\section*{Supply voltage of temperature-independent gate delay}

\subsection*{Statement}

Let a CMOS gate at absolute temperature $T$ and supply voltage $V_{DD}$ have the delay
\begin{equation}\label{eq:delay}
t_d=\frac{K\,V_{DD}}{\mu(T)\,[V_{DD}-V_T(T)]^{\alpha}},
\end{equation}
where the carrier mobility $\mu$ and the threshold voltage $V_T$ of the conducting transistor follow
\begin{equation}\label{eq:laws}
\mu(T)=\mu_0\left(\frac{T}{T_0}\right)^{-m},\qquad V_T(T)=V_{T0}-c\,(T-T_0).
\end{equation}
Here $T_0$ is a reference temperature, and $K$, $\mu_0$, $V_{T0}$, $\alpha$, $m$ and $c$ are positive constants. Define the temperature coefficient of the delay at fixed supply by
\begin{equation}\label{eq:def}
\theta=\left(\frac{\partial\ln t_d}{\partial T}\right)_{V_{DD}},
\end{equation}
so that $\theta<0$ means a gate that speeds up on heating. Under the premises listed below, four results hold.

\begin{enumerate}
\item \emph{Compensation supply.} At each temperature $\theta$ vanishes at a single supply voltage,
\begin{equation}\label{eq:vstar}
V_*(T)=V_T(T)+\frac{\alpha cT}{m}.
\end{equation}
Below this supply the gate speeds up on heating, and above it the gate slows down.

\item \emph{Residual dependence.} With the supply held at $V_*(T_s)$ for a chosen temperature $T_s$, the delay has a minimum at $T_s$ if $m>\alpha$ and a maximum if $m<\alpha$. It is constant over a whole temperature interval if and only if $m=\alpha$ and $V_{DD}=V_{T0}+cT_0$.

\item \emph{Finite interval.} The delays at two temperatures $T_1<T_2$ are equal at the supply
\begin{equation}\label{eq:v12}
V_{12}=V_T(T_1)+\frac{c\,(T_2-T_1)}{r-1},\qquad r=\left(\frac{T_2}{T_1}\right)^{m/\alpha}.
\end{equation}
This supply minimises the ratio of the longest to the shortest delay on the interval from $T_1$ to $T_2$.

\item \emph{Two output edges.} If the n-channel and p-channel transistors of an inverter have different compensation supplies, the temperature coefficient of the mean of the falling and rising delays has a zero between these two supplies and none outside them.
\end{enumerate}

\subsection*{Premises and conventions}

\textbf{P1. Circuit.} The gate is an inverter whose output is loaded by a capacitance $C$ to ground, independent of voltage and temperature. The model contains no other capacitance and no series resistance.

\textbf{P2. Switching event.} At time $t=0$ the input steps from one supply rail to the other, and the output starts from the rail at which the input arrives. The delay $t_d$ is the time at which the output crosses $V_{DD}/2$.

\textbf{P3. Transistors.} The gate--source voltage $V_{GS}$, the drain--source voltage $V_{DS}$, the threshold and the drain current are counted as magnitudes, so that the same formulas serve both channel types. A transistor with $V_{GS}\le V_T$ carries no current. A transistor with $V_{GS}>V_T$ is saturated when $V_{DS}\ge V_{D\mathrm{sat}}=\eta\,(V_{GS}-V_T)$, and then carries the alpha-power-law current
\begin{equation}\label{eq:current}
I=I_0\,\frac{\mu(T)}{\mu_0}\left(\frac{V_{GS}-V_T(T)}{V_r}\right)^{\alpha}.
\end{equation}
The constant $I_0$ is the current at $T_0$ when $V_{GS}-V_T$ equals the reference voltage $V_r$. The positive parameters $I_0$, $V_r$, $\alpha$ and $\eta$ are independent of bias and temperature.

\textbf{P4. Temperature.} The mobility and the threshold obey \eqref{eq:laws} and do not depend on bias. With the sign convention of P3, $c>0$ means that the magnitude of the threshold falls on heating. The temperature is uniform and stays constant during a transition, and the supply does not vary with it.

\textbf{P5. Range.} Both transistors have positive thresholds. The overdrive $u$ of the conducting transistor satisfies
\begin{equation}\label{eq:range}
u\equiv V_{DD}-V_T(T)>0,\qquad \eta u\le\frac{V_{DD}}{2}.
\end{equation}
A pair $(V_{DD},T)$ that meets these conditions is called admissible. Every operating point named in the statement, including the points of each interval, is taken to be admissible.

\subsection*{Proof}

\subsubsection*{Step 1. The delay from the switching transient}

Consider the falling output. After the input step the p-channel transistor has $V_{GS}=0$, which lies below its threshold, so it carries no current. The n-channel transistor has $V_{GS}=V_{DD}$ and $V_{DS}=V_{\mathrm{out}}$. Up to the crossing, $V_{\mathrm{out}}\ge V_{DD}/2\ge\eta u$ by \eqref{eq:range}, so this transistor stays saturated. Its current is then the constant $I_{\mathrm{on}}$ obtained from \eqref{eq:current} with $V_{GS}=V_{DD}$. Conservation of charge at the output node gives
\begin{equation}\label{eq:node}
C\,\frac{dV_{\mathrm{out}}}{dt}=-I_{\mathrm{on}},\qquad V_{\mathrm{out}}(0)=V_{DD},
\end{equation}
with the solution $V_{\mathrm{out}}=V_{DD}-I_{\mathrm{on}}t/C$. Setting $V_{\mathrm{out}}=V_{DD}/2$ and inserting the current yields
\begin{equation}\label{eq:td}
t_d=\frac{CV_{DD}}{2I_{\mathrm{on}}}
=\frac{CV_{DD}}{2I_0}\left(\frac{T}{T_0}\right)^{m}\left(\frac{V_r}{u}\right)^{\alpha}.
\end{equation}
This is \eqref{eq:delay} with $K=C\mu_0V_r^{\alpha}/(2I_0)$.

For the rising output the transistors exchange roles. The p-channel transistor has $V_{DS}=V_{DD}-V_{\mathrm{out}}$, and this difference obeys the same equation and initial condition as $V_{\mathrm{out}}$ in \eqref{eq:node}. Hence \eqref{eq:td} also gives the rising delay, with the parameters of the p-channel transistor.

\subsubsection*{Step 2. The temperature coefficient}

All factors in \eqref{eq:td} are positive, so its logarithm can be split into a sum. The first factor does not depend on temperature. The second contributes $m\ln(T/T_0)$, whose derivative is $m/T$. The third contributes $-\alpha\ln(u/V_r)$, and at fixed supply \eqref{eq:laws} gives $\partial u/\partial T=-dV_T/dT=c$. By the chain rule,
\begin{equation}\label{eq:theta}
\theta=\frac{m}{T}-\frac{\alpha c}{u}.
\end{equation}
The first term is the fractional loss of current per kelvin caused by the falling mobility, and it is the same at every supply. The second is the fractional gain of current caused by the falling threshold, and it grows as the overdrive shrinks. Since $t_d>0$, the derivative $\partial t_d/\partial T=\theta\,t_d$ has the sign and the zeros of $\theta$.

\subsubsection*{Step 3. The zero and the sign on either side}

Bringing \eqref{eq:theta} to a common denominator and writing out $u$ in the numerator gives
\begin{equation}\label{eq:factor}
\theta=\frac{m}{Tu}\left[V_{DD}-V_T(T)-\frac{\alpha cT}{m}\right]
=\frac{m}{Tu}\,\bigl[V_{DD}-V_*(T)\bigr].
\end{equation}
The prefactor $m/(Tu)$ is positive at every admissible point. Therefore $\theta$ is negative for $V_{DD}<V_*$, zero for $V_{DD}=V_*$ and positive for $V_{DD}>V_*$. This proves result 1.

At the compensation supply the overdrive is $u_*=\alpha cT/m$, which is positive. The second condition in \eqref{eq:range} becomes $\eta u_*\le(V_T+u_*)/2$, so $V_*$ is admissible when
\begin{equation}\label{eq:adm}
(2\eta-1)\,\frac{\alpha cT}{m}\le V_T(T).
\end{equation}

Neither $C$ nor $I_0$ appears in \eqref{eq:vstar}: a change of load or of drive strength rescales the delay and leaves $V_*$ in place. Because the product $t_dI_{\mathrm{on}}=CV_{DD}/2$ is independent of temperature, $V_*$ is also the gate--source voltage at which the saturation current has zero temperature derivative.

The sensitivity of the delay to the supply follows from \eqref{eq:td} with $\partial u/\partial V_{DD}=1$:
\begin{equation}\label{eq:supply}
\left(\frac{\partial\ln t_d}{\partial V_{DD}}\right)_T=\frac{1}{V_{DD}}-\frac{\alpha}{u}.
\end{equation}
For $\alpha\ge1$ this is negative, because $u<V_{DD}$. A gate run at $V_*$ is then slower than the same gate at any higher admissible supply. At $V_*$ itself the sensitivity equals $1/V_*-m/(cT)$.

\subsubsection*{Step 4. The residual temperature dependence}

Write the threshold law as $V_T=V_X-cT$, with the constant $V_X=V_{T0}+cT_0$. Equation \eqref{eq:vstar} becomes
\begin{equation}\label{eq:line}
V_*(T)=V_X-\frac{m-\alpha}{m}\,cT.
\end{equation}
Thus the compensation supply falls with temperature for $m>\alpha$ and rises for $m<\alpha$. Hold the supply at $V_{DD}=V_*(T_s)$. By \eqref{eq:line}, the bracket in \eqref{eq:factor} equals $(m-\alpha)\,c\,(T-T_s)/m$, and so
\begin{equation}\label{eq:resid}
\theta=\frac{(m-\alpha)\,c\,(T-T_s)}{Tu}.
\end{equation}
For $m>\alpha$ the delay decreases with temperature below $T_s$ and increases above it, so $T_s$ is its minimum on any admissible interval containing $T_s$. For $m<\alpha$ both signs are reversed and $T_s$ is the maximum.

A delay that is constant over an interval requires $\theta=0$ throughout, and by \eqref{eq:factor} this means $V_*(T)=V_{DD}$ throughout. The straight line \eqref{eq:line} meets this demand only if its slope vanishes, that is if $m=\alpha$, and its value is then $V_X$. Conversely, for $m=\alpha$ and $V_{DD}=V_X$ the overdrive is $u=cT$, and the powers of $T$ in \eqref{eq:td} cancel. This proves result 2.

To find the size of the residual variation, put $\epsilon=(T-T_s)/T_s$. The overdrive at the supply $V_*(T_s)$ is
\begin{equation}
u=\frac{\alpha cT_s}{m}+c\,(T-T_s)=\frac{\alpha cT_s}{m}\left(1+\frac{m\epsilon}{\alpha}\right).
\end{equation}
Dividing \eqref{eq:td} at $T$ by its value at $T_s$ gives
\begin{equation}\label{eq:ratio}
\frac{t_d(T)}{t_d(T_s)}=\frac{(1+\epsilon)^m}{(1+m\epsilon/\alpha)^{\alpha}}.
\end{equation}
The logarithm of the numerator is $m\epsilon-m\epsilon^2/2+O(\epsilon^3)$, and that of the denominator is $m\epsilon-m^2\epsilon^2/(2\alpha)+O(\epsilon^3)$. The linear terms cancel in the difference, and exponentiating leaves
\begin{equation}\label{eq:quad}
\frac{t_d(T)}{t_d(T_s)}=1+\frac{m\,(m-\alpha)}{2\alpha}\,\epsilon^2+O(\epsilon^3).
\end{equation}
The fractional variation at a given $\epsilon$ is therefore fixed by the two exponents; $c$ and $V_{T0}$ have dropped out.

\subsubsection*{Step 5. The best supply for a finite interval}

For two temperatures $T_a<T_b$, with overdrives $u_a$ and $u_b=u_a+c\,(T_b-T_a)$ at a common supply, \eqref{eq:td} gives the delay ratio
\begin{equation}\label{eq:Q}
Q(T_a,T_b)\equiv\frac{t_d(T_b)}{t_d(T_a)}=\left(\frac{T_b}{T_a}\right)^{m}\left(\frac{u_a}{u_b}\right)^{\alpha}.
\end{equation}
Both overdrives rise one for one with the supply, so
\begin{equation}\label{eq:mono}
\frac{\partial\ln Q}{\partial V_{DD}}=\alpha\left(\frac{1}{u_a}-\frac{1}{u_b}\right)=\frac{\alpha c\,(T_b-T_a)}{u_au_b}>0.
\end{equation}
Every ratio of a hotter to a colder delay thus increases strictly with the supply.

The condition $Q(T_1,T_2)=1$ is equivalent to $u_2/u_1=r$, with $r>1$ as defined in \eqref{eq:v12}. Inserting $u_2=u_1+c\,(T_2-T_1)$ gives $(r-1)\,u_1=c\,(T_2-T_1)$. Adding $V_T(T_1)$ to $u_1$ gives the supply $V_{12}$ of \eqref{eq:v12}.

Let $S\ge1$ be the ratio of the longest to the shortest delay on the interval. If $m=\alpha$, then $r=T_2/T_1$ and $V_{12}=V_T(T_1)+cT_1=V_X$. By Step 4, $S=1$ at this supply, which is the least possible value.

Now let $m\ne\alpha$. At the supply $V_{12}$ the delay takes equal values at both ends, so by Rolle's theorem $\theta$ vanishes at an interior temperature $T_s$, where $V_*(T_s)=V_{12}$. Equation \eqref{eq:v12} can be rewritten as $V_{12}=V_X-c\,(rT_1-T_2)/(r-1)$, and comparison with \eqref{eq:line} gives
\begin{equation}\label{eq:Ts}
T_s=\frac{m}{m-\alpha}\,\frac{rT_1-T_2}{r-1}.
\end{equation}
For $m>\alpha$, Step 4 places the shortest delay at $T_s$ and the longest at the two ends. The value of $S$ at $V_{12}$ is then
\begin{equation}\label{eq:S}
S_{12}=Q(T_s,T_2)=\frac{1}{Q(T_1,T_s)}.
\end{equation}
Keep the three temperatures fixed and change the supply. By \eqref{eq:mono}, a higher supply raises $Q(T_s,T_2)$ and a lower supply raises $1/Q(T_1,T_s)$. Since $S$ is at least as large as the ratio of any two delays on the interval, $S>S_{12}$ in both cases.

For $m<\alpha$ the longest delay lies at $T_s$, and $S_{12}=Q(T_1,T_s)=1/Q(T_s,T_2)$. A higher supply raises the first expression and a lower supply raises the second, so again $S>S_{12}$. This proves result 3.

\subsubsection*{Step 6. The mean of the falling and rising delays}

Label the quantities of the falling edge by $n$ and those of the rising edge by $p$, after the transistor that conducts. The mean delay is $\bar t=(t_n+t_p)/2$. Differentiating it with $\partial t_j/\partial T=\theta_jt_j$ for $j=n,p$ gives
\begin{equation}\label{eq:mean}
\bar\theta\equiv\frac{\partial\ln\bar t}{\partial T}=\frac{t_n\theta_n+t_p\theta_p}{t_n+t_p},
\end{equation}
an average of the two coefficients with positive weights. Let $V_{*n}\ne V_{*p}$. At or below the lower of these supplies, \eqref{eq:factor} makes one coefficient negative and the other negative or zero, so $\bar\theta<0$. At or above the higher one, one coefficient is positive and the other positive or zero, so $\bar\theta>0$. As $\bar\theta$ is continuous in the supply, the intermediate value theorem gives a zero strictly between them. This proves result 4.

At $T=T_0$, inserting \eqref{eq:td} and \eqref{eq:theta} into \eqref{eq:mean} and cancelling the common factor $CV_{DD}/2$ gives the equation for such a zero:
\begin{equation}\label{eq:meanroot}
\sum_{j=n,p}\frac{1}{I_{0j}}\left(\frac{V_r}{u_j}\right)^{\alpha_j}\left(\frac{m_j}{T_0}-\frac{\alpha_jc_j}{u_j}\right)=0,\qquad u_j=V_{DD}-V_{T0,j}.
\end{equation}
The load has dropped out, while the ratio of the two drive strengths remains.

\subsection*{Numerical illustration}

Take a model inverter for sensor electronics in 180 nm CMOS, operated at $T_0=250$ K with excursions between $T_1=200$ K and $T_2=300$ K. All device parameters are assumed, and the results are those of the model. The assumed common values are $C=10$ fF, $V_r=1$ V and $\eta=0.6$; the assumed transistor parameters are as follows.

\begin{center}
\begin{tabular}{lccccc}
\hline
Channel & $V_{T0}$ (V) & $c$ (mV/K) & $m$ & $\alpha$ & $I_0$ (mA)\\
\hline
n & 0.50 & 1.0 & 1.5 & 1.3 & 0.2\\
p & 0.50 & 1.2 & 1.2 & 1.5 & 0.1\\
\hline
\end{tabular}
\end{center}

For the falling edge at $T_0$, the compensating overdrive is $\alpha cT_0/m=0.217$ V, and \eqref{eq:vstar} gives
\begin{equation}
V_{*n}=0.7167\ \mathrm{V}.
\end{equation}
Compare this supply with a lower one of 0.65 V and a higher one of 1.8 V. The n-channel threshold falls from 0.550 V at $T_1$ to 0.450 V at $T_2$, so the overdrive is positive in all cases. Because $\eta>1/2$, the difference $\eta u-V_{DD}/2$ grows with both supply and temperature. At the highest supply and temperature, $\eta u=0.810$ V is still below $V_{DD}/2=0.900$ V, so all these points are admissible. Equations \eqref{eq:td} and \eqref{eq:theta} give the following falling delays and coefficients.

\begin{center}
\begin{tabular}{ccccc}
\hline
$V_{DD}$ (V) & $t_d(T_1)$ (ps) & $t_d(T_0)$ (ps) & $t_d(T_2)$ (ps) & $\theta(T_0)$ (\%/K)\\
\hline
0.65 & 232.0 & 191.4 & 173.1 & $-0.267$\\
0.7167 & 131.7 & 130.8 & 131.3 & $0$\\
1.8 & 24.1 & 32.0 & 40.0 & $0.500$\\
\hline
\end{tabular}
\end{center}

Heating from $T_1$ to $T_2$ shortens the delay by 25.4\,\% at the lower supply and lengthens it by 66.2\,\% at the higher one. At $V_{*n}$ the delay has its minimum at $T_0$, since $m>\alpha$. By \eqref{eq:ratio} it exceeds that minimum by 0.64\,\% at $T_1$ and by 0.36\,\% at $T_2$; the quadratic term of \eqref{eq:quad} gives 0.46\,\% at both ends.

The best supply for the whole interval is $V_{12}=0.7176$ V. It moves the minimum to $T_s=243$ K and reduces the largest excess to $S_{12}-1=0.47$\,\%. At $T_0$ the gate run at $V_{*n}$ is 4.1 times slower than at 1.8 V, and by \eqref{eq:supply} its delay falls by 0.46\,\% per millivolt of added supply.

For the rising edge, \eqref{eq:vstar} gives $V_{*p}=0.875$ V, which satisfies \eqref{eq:adm}. Both transistors are admissible at $T_0$ between $V_{*n}$ and $V_{*p}$, and solving \eqref{eq:meanroot} there gives $V_{DD}=0.822$ V. At this supply heating lengthens the falling delay and shortens the rising delay at equal rates, so the mean delay of the model inverter is stationary in temperature at 250 K.

Step 6 is illustrated by the plot of $\theta_n$, $\theta_p$ and $\bar\theta$ against the supply at $T_0=250$ K, with the assumed transistor parameters. The coefficient of each edge passes from negative to positive at its own compensation supply, and $\bar\theta$ crosses zero between $V_{*n}$ and $V_{*p}$, at 0.822 V. The curve of $\bar\theta$ lies closer to that of $\theta_p$ because the slower rising edge has the larger weight in \eqref{eq:mean}.

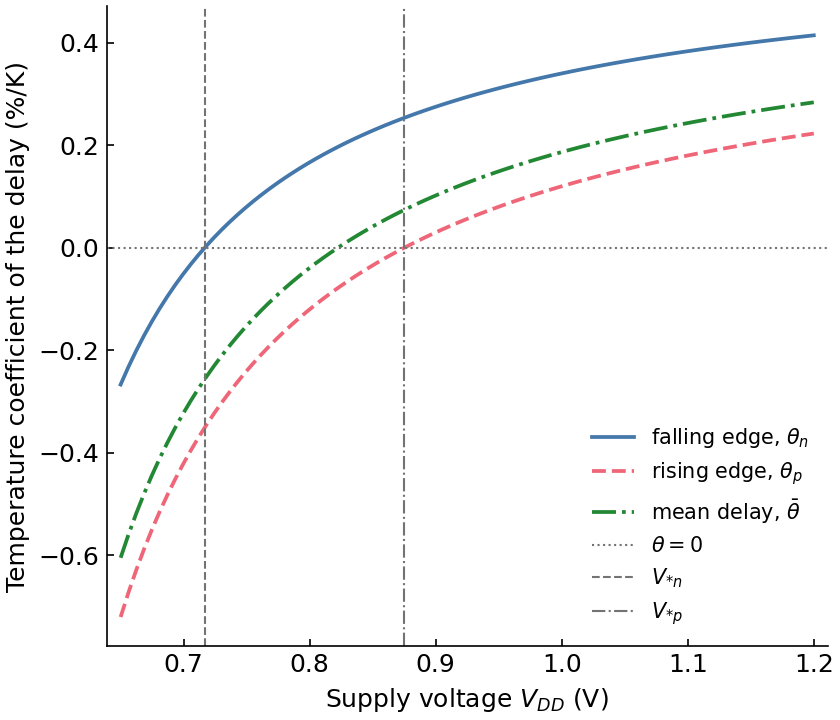

